# When is Simmons' tunnelling formula good enough?

Two identical free-electron metals face each other across a flat vacuum gap of width $d$. At zero temperature and low bias, Simmons' formula gives the conductance per area as

$$\left(\frac GA\right)_{\rm S}=\frac{e^2}{h}\,\frac{\kappa}{2\pi d}\,e^{-2\kappa d},$$

where $\kappa$ is the decay constant of an electron at the Fermi level moving along the surface normal. The metal's Fermi wavevector $k_F$ is absent. Yet $k_F$ limits the wavevectors $k$ parallel to the surface that the metal can supply: they fill the grey disc in panel (a). The coloured circles mark the scale $\sqrt{\kappa/d}$ up to which the barrier lets them through easily. Panel (b) compares the formula with the full integral over the disc.

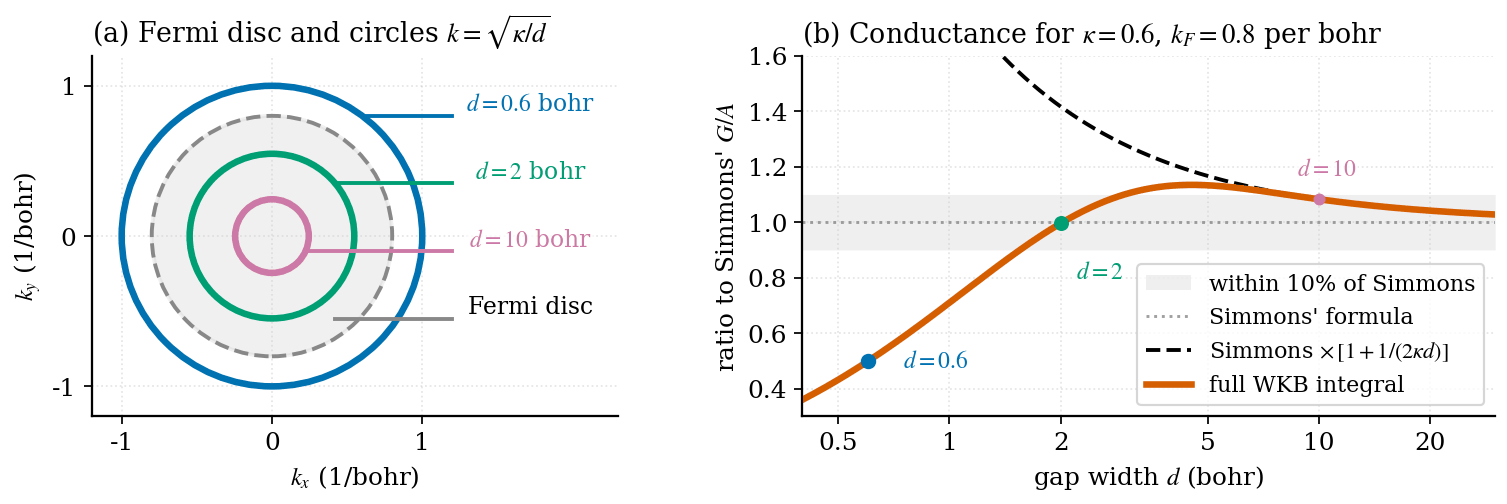

## One crossing, and a bound beyond it

An electron with parallel wavevector $k$ decays with $q=\sqrt{\kappa^2+k^2}$. In the WKB approximation, with the factor in front of the exponential set to one, its transmission is $e^{-2qd}$. Since $k\,dk=q\,dq$, the sum over the disc is elementary. With $q_F=\sqrt{\kappa^2+k_F^2}$, its ratio to Simmons' formula is

$$R(d)=\frac{1+2\kappa d-(1+2q_Fd)\,e^{-2(q_F-\kappa)d}}{2\kappa d}.$$

Collect the last term of the numerator into one exponent:

$$R-1=\frac{1-e^{h(d)}}{2\kappa d},\qquad h(d)=\ln(1+2q_Fd)-2(q_F-\kappa)d.$$

The sign of the error is now the sign of $-h$. The function $h$ starts at $h(0)=0$ with slope $2\kappa>0$. Its second derivative, $-4q_F^2/(1+2q_Fd)^2$, is negative everywhere, and $h\to-\infty$ for large $d$. So $h$ rises, turns once, and has exactly one zero $d_*>0$. It follows that, for any $\kappa$ and $k_F$:

- for $d<d_*$, Simmons' formula lies above the integral;
- for $d>d_*$, it lies below, and since $0<e^h<1$,

$$0<R-1<\frac{1}{2\kappa d}.$$

The two terms of $R-1$ have separate origins. The term $1/(2\kappa d)$ arises because $q$ lies below the parabola $\kappa+k^2/2\kappa$ that leads to Simmons' formula, so oblique electrons are damped less. The term with $e^h$ subtracts the channels beyond the edge of the disc, which the metal does not have.

For a tolerance $\varepsilon$, it is therefore sufficient that

$$d>d_*\quad\text{and}\quad d\ge\frac{1}{2\kappa\varepsilon}.$$

## Test on the curves

The figure has $\kappa=0.6$ and $k_F=0.8$ per bohr, hence $q_F=1$ per bohr. At $d=2$ bohr the two parts of $h$ are $\ln5=1.609$ and $1.6$. They nearly cancel, so $d_*$ must lie just to the right of 2 bohr. That is where the orange curve passes through the dotted line, and it does so only once.

For $\varepsilon=0.1$ the bound asks for $d\ge1/(2\cdot0.6\cdot0.1)=8.3$ bohr. Follow the orange curve down from its hump: it re-enters the grey band at about 8 bohr. The bound gives away little because the orange and dashed curves have already merged there. The edge of the disc has stopped mattering, as the small pink circle in panel (a) suggests.

The orange curve also crosses the band earlier, between about 1.5 and 3 bohr. Here the agreement has another cause. At $d=2$ bohr the dashed curve, which ignores the edge of the disc, reads about 1.4, while the orange one reads about 1.0. The edge thus removes roughly $0.4/1.4\approx30\%$ of the current that an unlimited supply of channels would carry, although the green circle lies well inside the disc. The circle marks a scale, and the tail beyond it still carries current. Two large errors compensate.

Such a balance depends on the metal. Keep $\kappa$ and $d=2$ bohr, but raise $k_F$ to 1.04 per bohr, so that $q_F=1.2$ per bohr. Then

$$R=1+\frac{1-5.8\,e^{-2.4}}{2.4}\approx1.20,$$

and the agreement is gone. At $d=10$ bohr the same change of metal leaves $R$ at 1.08.

## The range

For the metal drawn, Simmons' formula reproduces the WKB integral within 10% in two intervals: about 1.5 to 3 bohr, by compensation, and from about 8 bohr upward, by the bound. Whether they join at a looser tolerance is decided by the top of the orange hump: once the tolerance exceeds the excess over 1 read there, the gap between them closes.

The interval to rely on is the upper one. Beyond $d_*$, the rule for 10% is $\kappa d\ge5$, and for 5% it is $\kappa d\ge10$, which means 16.7 bohr here. This is accuracy relative to the integral, and the absolute conductance is less certain: at 10 bohr, perfectly sharp barrier edges alone would raise it to about four times Simmons' value, and the image force, also left out, lowers the barrier and raises it further.